## Premises

**Student:** The Diósi–Penrose rule gives a superposition of two positions of a massive body the lifetime $\tau=\hbar/E_G$, with $E_G$ a gravitational energy. But the Schrödinger equation is linear and preserves superpositions. How can you derive a lifetime from it?

**Lecturer:** I modify the equation by a postulate and derive the lifetime from that. Take nonrelativistic constituents with masses $m_n$, positions $\hat{\mathbf x}_n$ and Hamiltonian $\hat H=\sum_n\hat{\mathbf p}_n^2/2m_n+U$, where $U$ is a function of the positions. The first premise defines a smeared mass density,

$$\hat\mu(\mathbf r)=\sum_n m_n\,g(\mathbf r-\hat{\mathbf x}_n),\qquad g(\mathbf r)=\frac{e^{-r^2/2R_0^2}}{(2\pi R_0^2)^{3/2}}. \tag{1}$$

The length $R_0$ is a free parameter. With the convention $\tilde g(\mathbf k)=\int g\,e^{-i\mathbf k\cdot\mathbf r}\,\mathrm d^3r$, the transform is $\tilde g=e^{-k^2R_0^2/2}$. The operators $\hat\mu(\mathbf r)$ commute with one another, being functions of the positions.

The second premise is that the state vector obeys the Itô equation

$$\mathrm d|\psi\rangle=\Big[-\frac{i}{\hbar}\hat H\,\mathrm dt+\int\hat A\,\mathrm dW-\frac12\iint K\,\hat A\hat A'\,\mathrm dt\Big]|\psi\rangle, \tag{2}$$

with $\hat A=\hat\mu(\mathbf r)-\langle\psi|\hat\mu(\mathbf r)|\psi\rangle$. Integrals without a stated measure run over $\mathbf r$, or over $\mathbf r$ and $\mathbf r'$, and a prime on a field means that it is taken at $\mathbf r'$. The real Gaussian increments $\mathrm dW(\mathbf r)$ have zero mean and covariance

$$\mathrm dW\,\mathrm dW'=K\,\mathrm dt,\qquad K=\frac{G}{\hbar\,|\mathbf r-\mathbf r'|},$$

where $G$ is Newton's constant.

**Student:** A covariance has to be positive. And what fixes its coefficient?

**Lecturer:** The Fourier transform of $K$ is $4\pi G/\hbar k^2$, which is positive. Since $K$ times a squared mass is a rate, the dimensions of (2) are right, but they leave a numerical factor open. Setting that factor to one is part of the postulate. Multiplying $K$ by $\lambda$ would divide the lifetime by $\lambda$ and multiply the heating power derived below by $\lambda$.

## The decay rate

**Student:** Equation (2) is nonlinear, because $\hat A$ contains the state. How do you get a closed equation for the statistics?

**Lecturer:** Apply the Itô product rule to $\hat\Pi=|\psi\rangle\langle\psi|$, keeping the product of the two noise terms:

$$\mathrm d\hat\Pi=-\frac i\hbar[\hat H,\hat\Pi]\,\mathrm dt+\int\{\hat A,\hat\Pi\}\,\mathrm dW+\iint K\Big(\hat A\hat\Pi\hat A'-\frac12\{\hat A\hat A',\hat\Pi\}\Big)\mathrm dt.$$

Braces denote the anticommutator. Because $K$ is symmetric, the last integral equals $-\frac12\iint K\,[\hat A,[\hat A',\hat\Pi]]$. The trace of the right side vanishes, since commutators are traceless and $\langle\hat A\rangle=0$, so the norm is preserved. The expectation value inside $\hat A$ is a number and drops out of the commutators. Averaging over the noise removes the term in $\mathrm dW$, and the averaged state $\hat\sigma=\overline{\hat\Pi}$ obeys a linear equation:

$$\frac{\mathrm d\hat\sigma}{\mathrm dt}=-\frac i\hbar[\hat H,\hat\sigma]-\frac12\iint K\,[\hat\mu,[\hat\mu',\hat\sigma]]. \tag{3}$$

Now take two configurations $|a\rangle$ and $|b\rangle$ with definite positions of all constituents. They are eigenstates of $\hat\mu(\mathbf r)$, with eigenvalues $\mu_a(\mathbf r)$ and $\mu_b(\mathbf r)$. Each commutator multiplies $\sigma_{ab}=\langle a|\hat\sigma|b\rangle$ by $\delta\mu=\mu_a-\mu_b$. The second term of (3) therefore contributes $-\sigma_{ab}/\tau$ to $\dot\sigma_{ab}$, where

$$\tau=\frac{\hbar}{E_G},\qquad E_G=\frac G2\iint\frac{\delta\mu\,\delta\mu'}{|\mathbf r-\mathbf r'|}=2\pi G\int\frac{\mathrm d^3k}{(2\pi)^3}\,\frac{|\widetilde{\delta\mu}|^2}{k^2}. \tag{4}$$

The Fourier form shows that $E_G$ is positive whenever the two densities differ.

**Student:** That is the decay of an off-diagonal element in an average. You have not shown that any single system ends up in one place.

**Lecturer:** For that we return to (2). Set $\hat H=0$ for this step, and write $|\psi\rangle=c_a|a\rangle+c_b|b\rangle$ with $w=|c_a|^2$. On $|a\rangle$ the operator $\hat A$ has the value $(1-w)\,\delta\mu$. Define $\mathrm dB=\int\delta\mu\,\mathrm dW$, for which (4) gives $(\mathrm dB)^2=2\,\mathrm dt/\tau$. Then

$$\mathrm dc_a=c_a\Big[(1-w)\,\mathrm dB-(1-w)^2\frac{\mathrm dt}{\tau}\Big].$$

In $\mathrm d|c_a|^2$ the drift contributes $-2w(1-w)^2\,\mathrm dt/\tau$ and the square of the noise contributes the opposite, leaving

$$\mathrm dw=2w(1-w)\,\mathrm dB.$$

The mean of $w$ is thus constant. Next consider $\chi=\sqrt{w(1-w)}$, which vanishes when one branch has all the weight. Its second derivative with respect to $w$ is $-1/4\chi^3$, so Itô's formula gives it the drift

$$\frac12\Big(-\frac1{4\chi^3}\Big)\,4\chi^4\,\frac2\tau=-\frac\chi\tau .$$

Hence $\overline\chi(t)=\chi(0)\,e^{-t/\tau}$. The weight $w$ is a bounded martingale, so by the martingale convergence theorem it has a limit with probability one. Since $\overline\chi\to0$, that limit is 0 or 1. Since the mean of $w$ is constant, the limit 1 has probability $w(0)$. Each system ends in one branch, with the Born probability, and $\tau$ is the time constant of that collapse.

**Student:** Could a different dynamics give (3) without any collapse?

**Lecturer:** Yes. Replace the last two terms in the bracket of (2) by $-i\int\hat\mu\,\mathrm dW-\frac12\iint K\hat\mu\hat\mu'\,\mathrm dt$. The same product rule gives (3) again, but with $\hat H=0$ each amplitude now acquires a random phase and $w$ stays fixed. A measurement of $\hat\sigma$ tests the rate (4) and cannot distinguish these two dynamics.

## The displaced sphere

**Student:** Equation (4) is a six-dimensional integral over a density made of atoms. How does it become a polynomial?

**Lecturer:** With two more premises. The third is that the body is rigid and keeps its orientation, so that the two configurations differ by a translation $\mathbf d$. The fourth replaces the sum in (1) by an integral over a uniform ball of mass $M$ and radius $R$. Its density $\rho(\mathbf r)$ equals $\rho_0=3M/4\pi R^3$ inside and zero outside, and $\mu$ is the convolution of $\rho$ with $g$. I first take $R_0\to0$ for this continuous ball and afterwards bound the effect of a finite $R_0$.

Insert $\delta\mu=\rho(\mathbf r)-\rho(\mathbf r-\mathbf d)$ into (4). The two self terms are equal, and so are the two cross terms, which gives

$$E_G=G\,[J(0)-J(d)],\qquad J(d)=\int\rho(\mathbf r)\,\phi(\mathbf r+\mathbf d), \tag{5}$$

with $\phi(\mathbf r)=\int\rho(\mathbf r')\,\mathrm d^3r'/|\mathbf r-\mathbf r'|$. By Newton's shell theorem, $\phi=M/r$ outside the ball. Inside, the inner and outer shells add up to

$$\phi=4\pi\rho_0\Big(\frac1r\int_0^r x^2\,\mathrm dx+\int_r^R x\,\mathrm dx\Big)=\frac{M(3R^2-r^2)}{2R^3}.$$

The self term is then

$$J(0)=\frac{3M^2}{2R^6}\int_0^R(3R^2-r^2)\,r^2\,\mathrm dr=\frac{6M^2}{5R}.$$

For $d\ge2R$, the potential of one ball is harmonic throughout the other. Its average over that ball equals its value at the centre, so $J(d)=M^2/d$.

**Student:** For $d<2R$ the balls overlap, and the mean-value theorem no longer applies.

**Lecturer:** There I use Poisson's equation, $\nabla^2\phi=-4\pi\rho$. Taking the Laplacian of (5) with respect to $\mathbf d$ gives

$$\nabla_{\mathbf d}^2E_G=4\pi G\int\rho(\mathbf r)\,\rho(\mathbf r+\mathbf d)=4\pi G\rho_0^2\,\Omega(d),$$

where $\Omega$ is the volume common to both balls. That volume consists of two spherical caps. With $s=d/2R$,

$$\Omega=2\int_{d/2}^R\pi(R^2-z^2)\,\mathrm dz=\frac{4\pi R^3}{3}\Big(1-\frac32s+\frac12s^3\Big).$$

Write $E_G=(GM^2/R)\,f(s)$. The radial Laplacian is $(4R^2s^2)^{-1}\partial_s\,s^2\,\partial_s$, so

$$\frac{\mathrm d}{\mathrm ds}\Big(s^2\frac{\mathrm df}{\mathrm ds}\Big)=12s^2-18s^3+6s^5.$$

One integration gives $\mathrm df/\mathrm ds=4s-\frac92s^2+s^4$. The integration constant is zero, because it would add a term proportional to $1/s$ to $f$, whereas $J$ is bounded. The second constant follows from $f(0)=0$. The result is

$$\tau=\frac{\hbar}{E_G},\qquad E_G=\begin{cases}\dfrac{GM^2}{R}\Big(2s^2-\dfrac32s^3+\dfrac15s^5\Big),& d\le2R,\\[2ex] GM^2\Big(\dfrac{6}{5R}-\dfrac1d\Big),& d\ge2R.\end{cases} \tag{6}$$

**Student:** You fixed both constants at $s=0$. Nothing is left to make the two pieces meet at $s=1$.

**Lecturer:** That makes their meeting a check. The outer piece is $f=\frac65-\frac1{2s}$. At $s=1$ both pieces have the value $\frac7{10}$, the slope $\frac12$ and the second derivative $-1$.

The slope is positive for all $s>0$, because $s^2\,\mathrm df/\mathrm ds$ is the integral of a nonnegative overlap. The lifetime therefore falls steadily with separation, between the limiting forms

$$\tau\simeq\frac{2\hbar R^3}{GM^2d^2}\quad(d\ll R),\qquad \tau_\infty=\frac{5\hbar R}{6GM^2}\quad(d\to\infty). \tag{7}$$

**Student:** The Newtonian interaction vanishes at large distance. Why does the effect become strongest there?

**Lecturer:** The interaction is the cross term $J(d)$, and it is subtracted in (5). When it has gone, the self term $J(0)$ remains and sets $\tau_\infty$. At fixed density $R\propto M^{1/3}$, so $\tau_\infty\propto M^{-5/3}$.

## What the smearing does

**Student:** The length $R_0$ has disappeared from (6). Why introduce it at all?

**Lecturer:** Apply (4) to a single constituent of mass $m$. Then $|\widetilde{\delta\mu}|^2=2m^2e^{-k^2R_0^2}(1-\cos\mathbf k\cdot\mathbf d)$, and the angular integration gives

$$E_G=\frac{2Gm^2}{\pi}\int_0^\infty e^{-k^2R_0^2}\Big(1-\frac{\sin kd}{kd}\Big)\mathrm dk\;\longrightarrow\;\frac{Gm^2}{\sqrt\pi\,R_0}\quad(d\to\infty).$$

This diverges as $R_0\to0$. Point constituents need a finite $R_0$, and that is why the continuum premise had to come before the limit.

**Student:** Then $R_0$ is finite for the ball too. How much does (6) change?

**Lecturer:** Let $E_G$ be the value (6), and let $E_G^{R_0}$ be the value of (4) for the smeared ball. With $\delta\rho=\rho(\mathbf r)-\rho(\mathbf r-\mathbf d)$,

$$E_G-E_G^{R_0}=2\pi G\int\frac{\mathrm d^3k}{(2\pi)^3}\,|\widetilde{\delta\rho}|^2\,\frac{1-e^{-k^2R_0^2}}{k^2}.$$

The last fraction lies between 0 and $R_0^2$. By Parseval's theorem, the integral without that fraction is $\int\delta\rho^2=2\rho_0M-2\rho_0^2\Omega$, which is at most $2\rho_0M$. Therefore

$$0\le E_G-E_G^{R_0}\le4\pi GR_0^2\rho_0M=\frac{GM^2}{R}\,\frac{3R_0^2}{R^2}. \tag{8}$$

Smearing lengthens the lifetime, and it changes $f$ by at most $3R_0^2/R^2$ at any separation.

## Heating

**Student:** Your noise couples to position, so it must change momenta. Is energy conserved?

**Lecturer:** It is not. For time-independent $\hat H$, multiply (3) by $\hat H$ and take the trace. The cyclic property moves the commutators onto $\hat H$:

$$\frac{\mathrm d\langle\hat H\rangle}{\mathrm dt}=-\frac12\iint K\,\big\langle[\hat\mu,[\hat\mu',\hat H]]\big\rangle .$$

The potential $U$ commutes with $\hat\mu$. For the kinetic terms, $[\hat\mu,\hat{\mathbf p}_n]=i\hbar\nabla_n\hat\mu$ gives

$$\Big[\hat\mu',\frac{\hat{\mathbf p}_n^2}{2m_n}\Big]=\frac{i\hbar}{2m_n}\big(\hat{\mathbf p}_n\cdot\nabla_n\hat\mu'+\nabla_n\hat\mu'\cdot\hat{\mathbf p}_n\big),$$

$$\Big[\hat\mu,\Big[\hat\mu',\frac{\hat{\mathbf p}_n^2}{2m_n}\Big]\Big]=-\frac{\hbar^2}{m_n}\,\nabla_n\hat\mu\cdot\nabla_n\hat\mu' .$$

By (1), $\nabla_n\hat\mu=-m_n(\nabla g)(\mathbf r-\hat{\mathbf x}_n)$. Since $K$ depends on $\mathbf r-\mathbf r'$, shifting both integration variables by $\hat{\mathbf x}_n$ removes the operator from the integral. A constituent of mass $m$ thus contributes the power

$$P_m=\frac{G\hbar m}{2}\iint\frac{\nabla g\cdot(\nabla g)'}{|\mathbf r-\mathbf r'|}=2\pi G\hbar m\int\frac{\mathrm d^3k}{(2\pi)^3}\,e^{-k^2R_0^2}.$$

In the second form, the factor $k^2$ from the gradients has cancelled the $1/k^2$ of the kernel. The Gaussian integral equals $(4\pi R_0^2)^{-3/2}$, so

$$P_m=\frac{G\hbar m}{4\sqrt\pi\,R_0^3},\qquad P_{\rm tot}=\frac{G\hbar M}{4\sqrt\pi\,R_0^3}. \tag{9}$$

This follows from the first two premises and is independent of the state and of $U$.

**Student:** A rigid body has no internal motion to heat. Where does that power go?

**Lecturer:** Equation (9) counts all the degrees of freedom, and the rigidity premise keeps just the three of the centre of mass. Repeat the calculation with the kinetic energy of the centre of mass, replacing $m$ by $M$ and $mg$ by the ball's density $\mu$. Parseval's theorem and $|\tilde g|\le1$ give

$$P_{\rm cm}=\frac{2\pi G\hbar}{M}\int\mu^2\le2\pi G\hbar\rho_0=\frac{3G\hbar M}{2R^3}.$$

For a body with this density, the centre of mass takes at most the fraction $6\sqrt\pi\,(R_0/R)^3$ of $P_{\rm tot}$, and the rest goes into internal energy. The lifetime (6) belongs to the rigid model, in which the internal configuration is held fixed.

## The spin interferometer

**Student:** You switched off $\hat H$ to get the collapse. In an interferometer the wave packets move and spread. Why should the same $\tau$ apply?

**Lecturer:** We can keep the motion. Give the rigid ball a two-state spin on which $\hat\mu$ does not act. Let a uniform force $+\mathbf F(t)$ act on the state $\uparrow$ and $-\mathbf F(t)$ on the state $\downarrow$, with no other coupling to the surroundings:

$$\hat H_{\uparrow,\downarrow}=\frac{\hat{\mathbf p}^2}{2M}\mp\mathbf F\cdot\hat{\mathbf x}.$$

Write the spin-off-diagonal element $\langle\mathbf x_1,\uparrow|\hat\sigma|\mathbf x_2,\downarrow\rangle$ as $S(\mathbf X,\mathbf y)$, with $\mathbf X=(\mathbf x_1+\mathbf x_2)/2$ and $\mathbf y=\mathbf x_1-\mathbf x_2$. Since $\nabla_1^2-\nabla_2^2=2\nabla_X\cdot\nabla_y$, equation (3) becomes

$$\partial_tS=\frac{i\hbar}{M}\nabla_X\cdot\nabla_yS+\frac{2i}{\hbar}\,\mathbf F\cdot\mathbf X\,S-\frac{E_G(y)}{\hbar}\,S .$$

Let $\mathbf d(t)$ and $\mathbf q(t)$ solve the classical equations for the difference between the arms, $\dot{\mathbf d}=\mathbf q/M$ and $\dot{\mathbf q}=2\mathbf F$, starting from zero. Define

$$C(t)=\int e^{-i\mathbf q\cdot\mathbf X/\hbar}\,S\big(\mathbf X,\mathbf d(t)\big)\,\mathrm d^3X,$$

and assume that $S$ and its derivatives vanish at large $X$. In $\dot C$, the derivative of the exponential cancels the force term. An integration by parts turns the kinetic term into $-(\mathbf q/M)\cdot\nabla_yS$, which cancels $\dot{\mathbf d}\cdot\nabla_yS$. What remains is $\dot C=-E_G(d)\,C/\hbar$.

If the paths close at time $T$, so that $\mathbf d=\mathbf q=0$ again, then $C$ at the start and at the end is the off-diagonal element of the reduced spin state. Prepare the spin in $(|\uparrow\rangle+|\downarrow\rangle)/\sqrt2$, so that $C(0)=\frac12$, and finally measure it in the basis $(|\uparrow\rangle\pm e^{i\theta}|\downarrow\rangle)/\sqrt2$. The probabilities are $\frac12(1\pm\mathcal V\cos\theta)$, with visibility

$$\mathcal V=e^{-\Lambda},\qquad\Lambda=\frac1\hbar\int_0^TE_G\big(d(t)\big)\,\mathrm dt. \tag{10}$$

The shape and spreading of the wave packet do not enter.

## A diamond nanocrystal

**Student:** Then let the body be a diamond nanocrystal of mass 10⁻¹⁴ kg, with the arms reaching a separation $d_{\max}$ of 500 nm in a run of duration 0.5 s. How much visibility is left?

**Lecturer:** Model it as a uniform rigid ball with an assumed density of 3500 kg/m³, and take an assumed smearing length $R_0$ of 1 nm. The numbers that follow are those of this model. With $G$ = 6.674 × 10⁻¹¹ m³/(kg s²), the radius is 880 nm and the energy scale $GM^2/R$ is 7.58 × 10⁻³³ J.

At the widest separation $s$ is $s_m$ = 0.284, so the balls overlap throughout and the first line of (6) applies. It gives $f(s_m)$ = 0.127 and $E_G$ = 9.65 × 10⁻³⁴ J, hence a collapse time $\tau$ of **109 ms**. By (7), no separation can bring it below 11.6 ms.

Evaluating (6) at other separations, with the mass held at 10⁻¹⁴ kg and the radius at 880 nm, gives the lifetime plotted here beside the two limiting forms (7). It falls as $1/d^2$ at first, passes smoothly through $d=2R$, where the balls cease to overlap, and approaches $\tau_\infty$ slowly from above. Our widest separation of 500 nm lies on the steep part of the curve, well short of saturation.

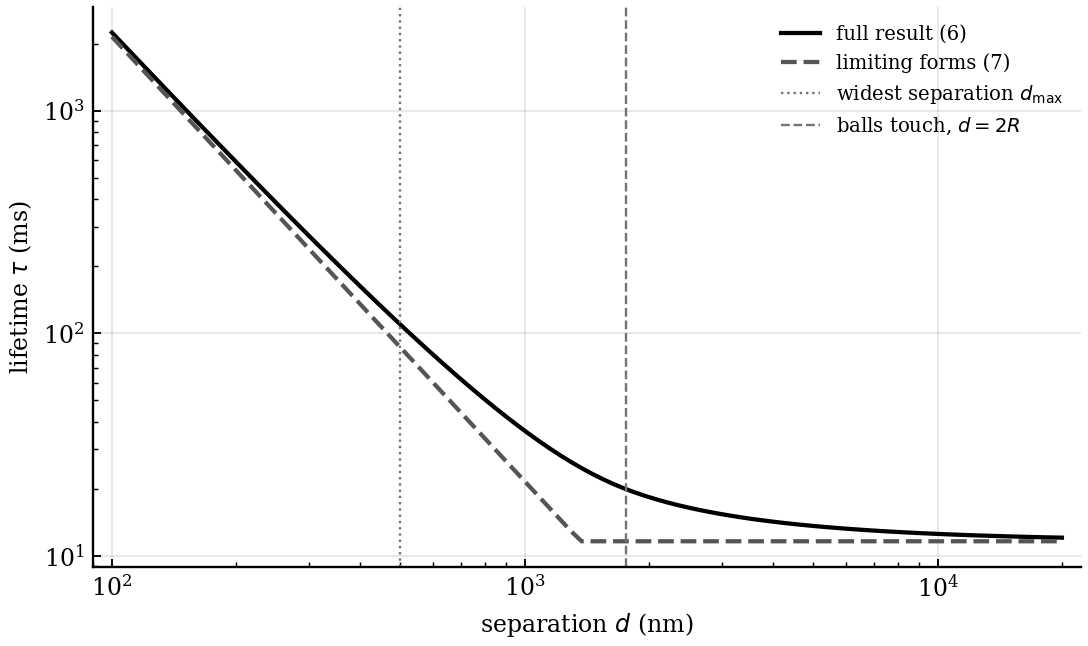

For the paths, take a force along a fixed axis, equal to $+F_0$ in the first and last quarters of the run and to $-F_0$ in the middle half. The paths then close, and $d_{\max}=F_0T^2/8M$ is reached at $T/2$, which requires $F_0$ = 1.60 × 10⁻¹⁹ N. In the first quarter $d=d_{\max}v^2/2$ with $v=4t/T$. In the second, $d=d_{\max}(1-v^2/2)$ with $v=2-4t/T$. The second half of the run mirrors the first, so (10) becomes

$$\Lambda=\frac{GM^2T}{2\hbar R}\int_0^1\Big[f\big(\tfrac12s_mv^2\big)+f\big(s_m-\tfrac12s_mv^2\big)\Big]\mathrm dv .$$

This gives $\Lambda$ = 1.82 and a visibility $\mathcal V$ of **0.161**.

**Student:** That still leaves out $R_0$, which you chose freely. How much depends on it?

**Lecturer:** By (8), the smearing lowers $\Lambda$ by at most $3GM^2R_0^2T/\hbar R^3$, which is 1.4 × 10⁻⁴. The heating (9) is 1.98 × 10⁻⁴⁴ W for each carbon atom of mass 12 amu, and 9.93 × 10⁻³³ W for all 5.02 × 10¹¹ atoms. Doubling $R_0$ would divide these powers by 8, while $\Lambda$ would stay within 5.6 × 10⁻⁴ of its value for the sharp ball.